Dear colleague,

A grain boundary that oxidises faster than the grains beside it opens a V-shaped groove whose angle measures a ratio of two speeds, while its depth measures their difference. Below I derive both, find where each scaling law gives way to the next, and put in numbers for a fine-grain polysilicon floating gate in a short wet oxidation.

\textbf{Premises and conventions.} The film has thickness $H$ and a flat top. Its boundaries are parallel planes, perpendicular to the top and a distance $D$ apart. The coordinate $z$ runs from the original silicon surface into the film, and $x$ runs sideways from one boundary. All speeds are speeds of the receding silicon surface, so the thickness of the grown oxide does not enter. A grain face recedes along its normal at the constant speed $v_g$, whatever its orientation. The boundary line recedes along $z$ at the constant speed $v_b>v_g$. The half-angle $\theta$ is measured from the boundary plane to one flank of the groove. I write
\begin{equation}
r=\frac{v_g}{v_b},\qquad \varepsilon=1-r,\qquad 0<r<1 .
\end{equation}

\textbf{What dimensions settle.} The inputs $v_b$, $v_g$, $t$, $D$ and $H$ contain two independent dimensions, length and time. They therefore form three dimensionless groups:
\begin{equation}
r,\qquad \tau=\frac{v_b t}{D},\qquad \eta=\frac{H}{D}.
\end{equation}
An isolated groove in a thick film knows neither $D$ nor $H$. Its angle can then depend on $r$ alone, and each of its lengths must be $v_b t$ times a function of $r$. The groove keeps its shape and grows in proportion to time. Dimensions do not give the functions, so we need the geometry.

\textbf{The angle.} A point in a grain is consumed when the earliest front reaches it. The front from the flat top arrives at $z/v_g$. A front that first runs down the boundary to depth $z'$ and then crosses the grain arrives at
\begin{equation}
T(z')=\frac{z'}{v_b}+\frac{\sqrt{x^2+(z-z')^2}}{v_g}.
\end{equation}
This function is convex in $z'$. Setting its derivative to zero gives
\begin{equation}
\frac{z-z'}{\sqrt{x^2+(z-z')^2}}=\frac{v_g}{v_b}.
\end{equation}
Call the right-hand side $\sin\theta$ for the moment. Then $z'=z-|x|\tan\theta$, and the earliest arrival by way of the boundary is
\begin{equation}
T_{\min}=\frac{z}{v_b}+\frac{|x|\cos\theta}{v_g}.
\end{equation}
If $z<|x|\tan\theta$, the stationary point lies above the film. The best start is then $z'=0$, and that front is no earlier than the one from the flat top. Setting $T_{\min}=t$ gives the flank
\begin{equation}
z=v_b t-|x|\cot\theta .
\label{flank}
\end{equation}
This is a straight line at the angle $\theta$ to the boundary, so $\theta$ is the groove half-angle:
\begin{equation}
\sin\theta=\frac{v_g}{v_b}=r .
\label{angle}
\end{equation}

\textbf{Depth and width.} The flat faces lie at $z=v_g t$ and the root at $z=v_b t$. The groove depth, counted from the flat faces, is
\begin{equation}
d=(v_b-v_g)\,t .
\label{depth}
\end{equation}
The flank (\ref{flank}) meets the flat face at $|x|=w$, where
\begin{equation}
w=d\tan\theta=v_g t\,\sqrt{\frac{1-r}{1+r}} .
\label{width}
\end{equation}

\textbf{Short and long times.} Neighbouring grooves meet when $2w=D$, at the time
\begin{equation}
t_m=\frac{D}{2v_g}\sqrt{\frac{1+r}{1-r}} .
\label{meet}
\end{equation}
Afterwards no flat face is left. Ridge and root both recede at $v_b$, and the depth from ridge to root stays at
\begin{equation}
d_m=\frac{D}{2}\cot\theta .
\end{equation}
As long as the root is inside the film, the depth is the smaller of $d$ and $d_m$. It has no correction on either side of $t_m$, where its slope jumps from $v_b-v_g$ to zero.

The recession averaged over $x$ does carry corrections. Before the grooves meet, each boundary adds a triangle of area $wd$ to the removed cross-section, and there is one boundary per length $D$. Hence
\begin{equation}
\bar z=v_g t\left(1+\frac{d}{D}\sqrt{\frac{1-r}{1+r}}\right),\qquad t\le t_m .
\label{early}
\end{equation}
The correction grows linearly in time. After the grooves meet, the average lies half a groove depth above the root:
\begin{equation}
\bar z=v_b t\left(1-\frac{D\cot\theta}{4v_b t}\right),\qquad t\ge t_m .
\label{late}
\end{equation}
Here the correction falls as $1/t$. The early line $v_g t$ and the late line $v_b t-\frac14 D\cot\theta$ intersect at $t_m/2$. A crossover read from extrapolated lines must therefore be doubled to give the meeting time.

\textbf{Wide and narrow grains.} At fixed time the same crossover lies at $D=2w$. For $D>2w$ the depth is independent of $D$, and the grains enter the average through the term in $1/D$ in (\ref{early}). For $D<2w$ the depth is proportional to $D$.

\textbf{A fast boundary, $r\to0$.} Expanding (\ref{angle}), (\ref{width}) and (\ref{meet}) at fixed $v_g$ gives
\begin{equation}
\theta=r+\frac{r^3}{6}+\dots,\qquad
w=v_g t\,(1-r+\dots),\qquad
t_m=\frac{D}{2v_g}\left(1+r+\frac{r^2}{2}+\dots\right).
\end{equation}
The groove becomes a slit whose width is set by the grain speed. Since the root in (\ref{meet}) exceeds one, $t_m>D/(2v_g)$ for every $v_b$. A faster boundary cannot bring the meeting forward past that bound.

\textbf{A boundary barely faster than the grains, $\varepsilon\to0$.} Now
\begin{equation}
\theta=\frac{\pi}{2}-\sqrt{2\varepsilon}\left(1+\frac{\varepsilon}{12}+\dots\right),\qquad
t_m=\frac{D}{2v_g}\sqrt{\frac{2}{\varepsilon}}\left(1-\frac{\varepsilon}{4}+\dots\right),
\end{equation}
and
\begin{equation}
d=\varepsilon v_b t,\qquad
d_m=\frac{D}{2}\sqrt{2\varepsilon}\left(1+\frac{3\varepsilon}{4}+\dots\right).
\end{equation}
The depth vanishes linearly in $\varepsilon$, but the angle approaches a right angle as a square root.

To place the crossover of the angle, compare the leading forms $r$ and $\pi/2-\sqrt{2(1-r)}$. The first lies below $\arcsin r$ by an amount that rises with $r$. The second lies above it by an amount that falls with $r$. The two errors are equal at one point, $r=0.571$, where each is 2.11 degrees. Below this ratio use the first form, above it the second.

\textbf{Thin and thick films.} The root reaches the bottom of the film at $t_H=H/v_b$ and cuts the silicon along the boundary. The grooves meet before that if $t_m<t_H$, which reads
\begin{equation}
\eta>g(r),\qquad g(r)=\frac{1}{2r}\sqrt{\frac{1+r}{1-r}} .
\label{window}
\end{equation}
The function $g$ diverges at both ends of the interval. Its logarithmic derivative, $-1/r+1/(1-r^2)$, vanishes where $r^2+r=1$. This gives the minimum
\begin{equation}
r_*=\frac{\sqrt5-1}{2},\qquad g(r_*)=\frac12\,r_*^{-5/2}.
\end{equation}
In numbers, $r_*=0.618$ and $g(r_*)=1.67$. A film with $\eta$ below this value is cut before its grooves meet, whatever the speeds. A thicker film has a window $r_-<r<r_+$ in which the grooves meet first. For $\eta\gg1$ its ends follow from the two expansions of $g$:
\begin{equation}
r_-=\frac{1}{2\eta}+\frac{1}{4\eta^2}+\dots,\qquad
1-r_+=\frac{1}{2\eta^2}\left(1+\frac{3}{4\eta^2}+\dots\right).
\label{ends}
\end{equation}

\textbf{The floating gate.} Take a model film with $H=100$ nm and $D=30$ nm, oxidised for $t=120$ s. I assume a grain speed $v_g=0.1$ nm/s and three boundary speeds: a slow one of 0.103 nm/s, a middle one of 0.16 nm/s and a fast one of 0.7 nm/s. These speeds are assumed, so the results belong to the model.

\begin{center}
\begin{tabular}{lccc}
 & slow & middle & fast \\
\hline
$r$ & 0.971 & 0.625 & 0.143 \\
$\theta$ (degrees) & 76.1 & 38.7 & 8.21 \\
$d$ (nm) & 0.360 & 7.20 & 72 \\
$2w$ (nm) & 2.92 & 11.5 & 20.8 \\
$t_m$ (s) & 1230 & 312 & 173 \\
$t_H$ (s) & 971 & 625 & 143 \\
\end{tabular}
\end{center}

In all three cases the oxidation ends before $t_m$ and before $t_H$, so (\ref{depth}) and (\ref{width}) apply. For the slow and fast boundaries, $t_m$ is the time at which the grooves would meet in a thicker film, because there $t_H<t_m$.

The middle boundary has its root 19.2 nm below the original surface, with 80.8 nm of silicon beneath it. Equation (\ref{early}) gives an average recession of 13.4 nm, which exceeds $v_g t$ by 11.5 per cent. If the oxidation ran on to 480 s at the same speeds, the grooves would have met. The depth would then be 18.7 nm and, by (\ref{late}), the average recession 67.4 nm.

For this film $\eta=3.33$, and solving $g(r)=\eta$ gives the window from $r_-=0.180$ to $r_+=0.9515$. The expansions (\ref{ends}) give 0.172 and 0.9520. The middle boundary lies inside the window and the other two lie outside, one on each side.

At which speed ratios do the grooves meet before the film is cut? The curve $g(r)$ separates the two outcomes, with meeting first above it and cutting first below it; the horizontal line is the model film at $\eta=3.33$, and the points on it are, from left to right, the fast, middle and slow boundaries. Only the middle point lies above the curve.

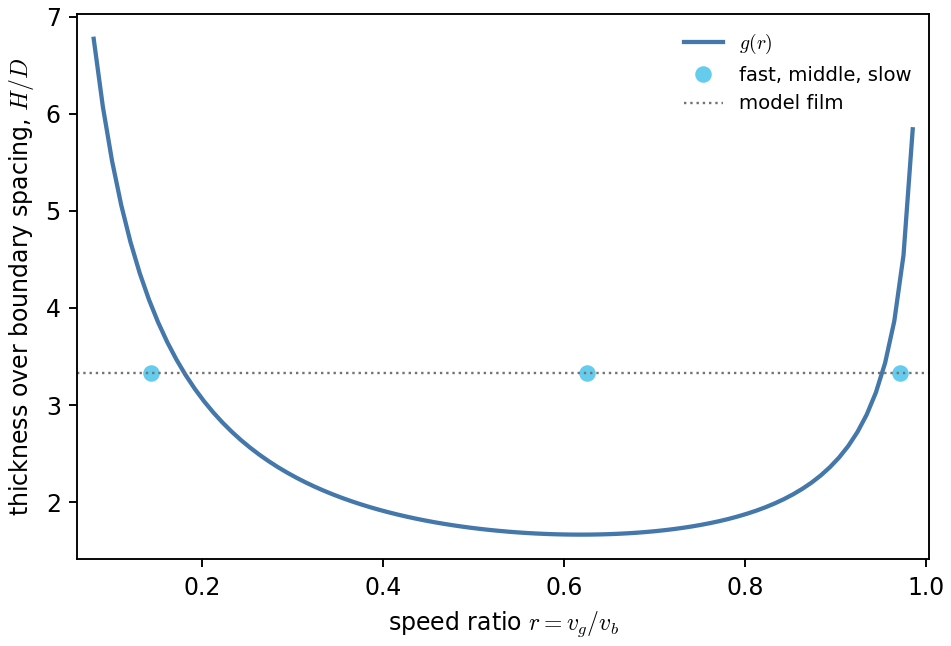

One conclusion does not need $v_b$. The bound $D/(2v_g)$ is 150 s, longer than the oxidation, so no boundary speed can make the grooves meet within it. The film is cut within the oxidation if $v_b$ reaches $H/t=0.833$ nm/s.

\textbf{Reading the speeds from a cross-section.} Measure $\theta$ in a cut perpendicular to the boundary. To first order, an error $\delta\theta$ in radians gives
\begin{equation}
\frac{\delta r}{r}=\cot\theta\,\delta\theta,\qquad
\frac{|\delta\varepsilon|}{\varepsilon}=\frac{\cos\theta}{1-\sin\theta}\,\delta\theta .
\end{equation}
The first factor grows as $1/r$ for a fast boundary, and the second as $\sqrt{2/\varepsilon}$ for a slow one. With a reading error of 2 degrees, the middle boundary yields $r$ to 4.36 per cent, while the slow one yields its excess $\varepsilon$ to 28.7 per cent. The depth supplies the second equation: with $r$ from the angle and $d$ from the same cut,
\begin{equation}
v_b=\frac{d}{(1-r)\,t},\qquad v_g=\frac{r\,d}{(1-r)\,t},\qquad t<t_m,\quad t<t_H .
\end{equation}
A single groove that has not met its neighbours thus fixes both speeds.

With kind regards